## Wrong attempt: one constant $\Omega$ for the GaP liquidus

**This attempt is wrong, and so is its answer.** I want the phosphorus content of the Ga-rich liquid in equilibrium with solid GaP at 1000 K.

My model treats GaP as a line compound with fusion temperature $T_F$ = 1740 K and an assumed entropy of fusion $\Delta S_F$ = 70 J/(mol K) per mole of formula units. The liquid is a simple solution with atom fraction $x$ of P and excess Gibbs energy $\Omega x(1-x)$ per mole of atoms. Pressure is fixed, and the heat capacities of the solid and the stoichiometric liquid are taken as equal. The Vieland equation is then

$$RT\ln[4x(1-x)]+2\Omega\left(x-\tfrac12\right)^2+\Delta S_F(T_F-T)=0 .$$

A made-up liquidus reading, $x$ = 0.11 at 1500 K, gives $\Omega$ = −16.8 kJ/mol. I keep this value at 1000 K and find $x$ = 0.00135. (Wrong.)

## Symptom

A second made-up reading is $x$ = 0.01 at 1200 K. My constant $\Omega$ predicts 0.0127 there. Solved for $\Omega$, the second reading gives −11.6 kJ/mol, which contradicts the first value.

## Faulty line

The faulty line is "I keep this value at 1000 K". With $\Omega=a-bT$, the excess entropy of the liquid is

$$s^{ex}=-\frac{\partial}{\partial T}\left[(a-bT)x(1-x)\right]=b\,x(1-x).$$

A constant $\Omega$ sets $b=0$ and removes this entropy. Within the model, the two readings require $b\neq0$.

## Mended derivation

Per mole of atoms, the liquid has

$$g=(1-x)g_{Ga}+xg_P+RT[x\ln x+(1-x)\ln(1-x)]+\Omega(T)x(1-x).$$

Equilibrium with the compound requires $\mu_{Ga}+\mu_P=G_{GaP}$, where

$$\mu_{Ga}+\mu_P=2g+(1-2x)\frac{\partial g}{\partial x}.$$

Subtracting the value of this sum at $x=\tfrac12$, at the same $T$, cancels the pure-element terms and leaves

$$RT\ln[4x(1-x)]+2\Omega(T)\left(x-\tfrac12\right)^2.$$

With equal heat capacities $\Delta S_F$ is constant, so the stoichiometric liquid lies above the solid by $\int_T^{T_F}\Delta S_F\,dT'=\Delta S_F(T_F-T)$ per mole of formula units. Equilibrium therefore gives the Vieland equation with $\Omega(T)$ evaluated at the liquidus temperature.

I now take $\Omega=a-bT$ and use both readings:

$$b=\frac{\Omega_2-\Omega_1}{T_1-T_2},\qquad a=\Omega_1+bT_1 .$$

This yields $a$ = 9.02 kJ/mol and $b$ = 17.2 J/(mol K). Assuming that the linear law extends to 1000 K, $\Omega$ there is −8.19 kJ/mol.

The left side of the Vieland equation has the slope

$$(1-2x)\left[\frac{RT}{x(1-x)}-2\Omega\right].$$

Since $\Omega<2RT$ here, the slope is positive for $0<x<\tfrac12$. The left side runs from $-\infty$ at $x\to0$ to a positive value at $x=\tfrac12$ when $T<T_F$, so there is one Ga-rich root: $x$ = 8.05 × 10⁻⁴.

## Size of the error

| At 1000 K | $\Omega$ (kJ/mol) | $x$ |
|---|---|---|
| Constant $\Omega$ (wrong) | −16.8 | 0.00135 |
| $\Omega=a-bT$ | −8.19 | 8.05 × 10⁻⁴ |

The constant value is too negative by 8.60 kJ/mol. This lowers the left side at fixed $x$, so the root moves to larger $x$. In this model, the slip overstates the phosphorus content by 67 percent.

The two liquidus curves meet at the reading at 1500 K and separate on cooling, and only the one with $\Omega=a-bT$ also passes through the reading at 1200 K. Plotted is the phosphorus fraction $x$ of the Ga-rich liquid, on a logarithmic scale, against the liquidus temperature, with $T_F$ = 1740 K and $\Delta S_F$ = 70 J/(mol K) held fixed.

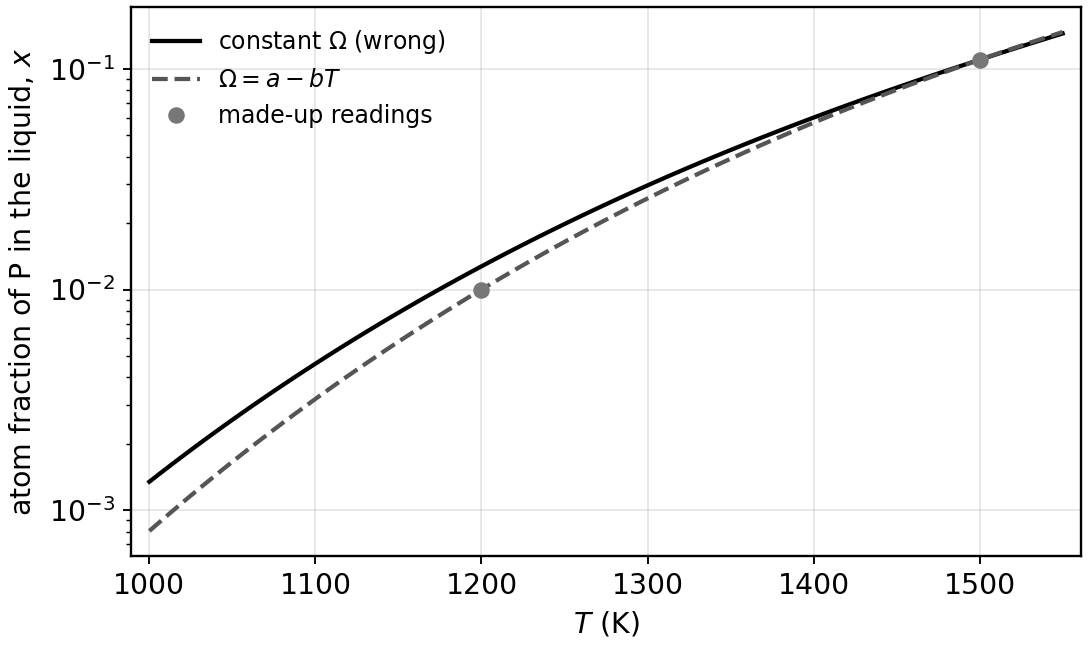

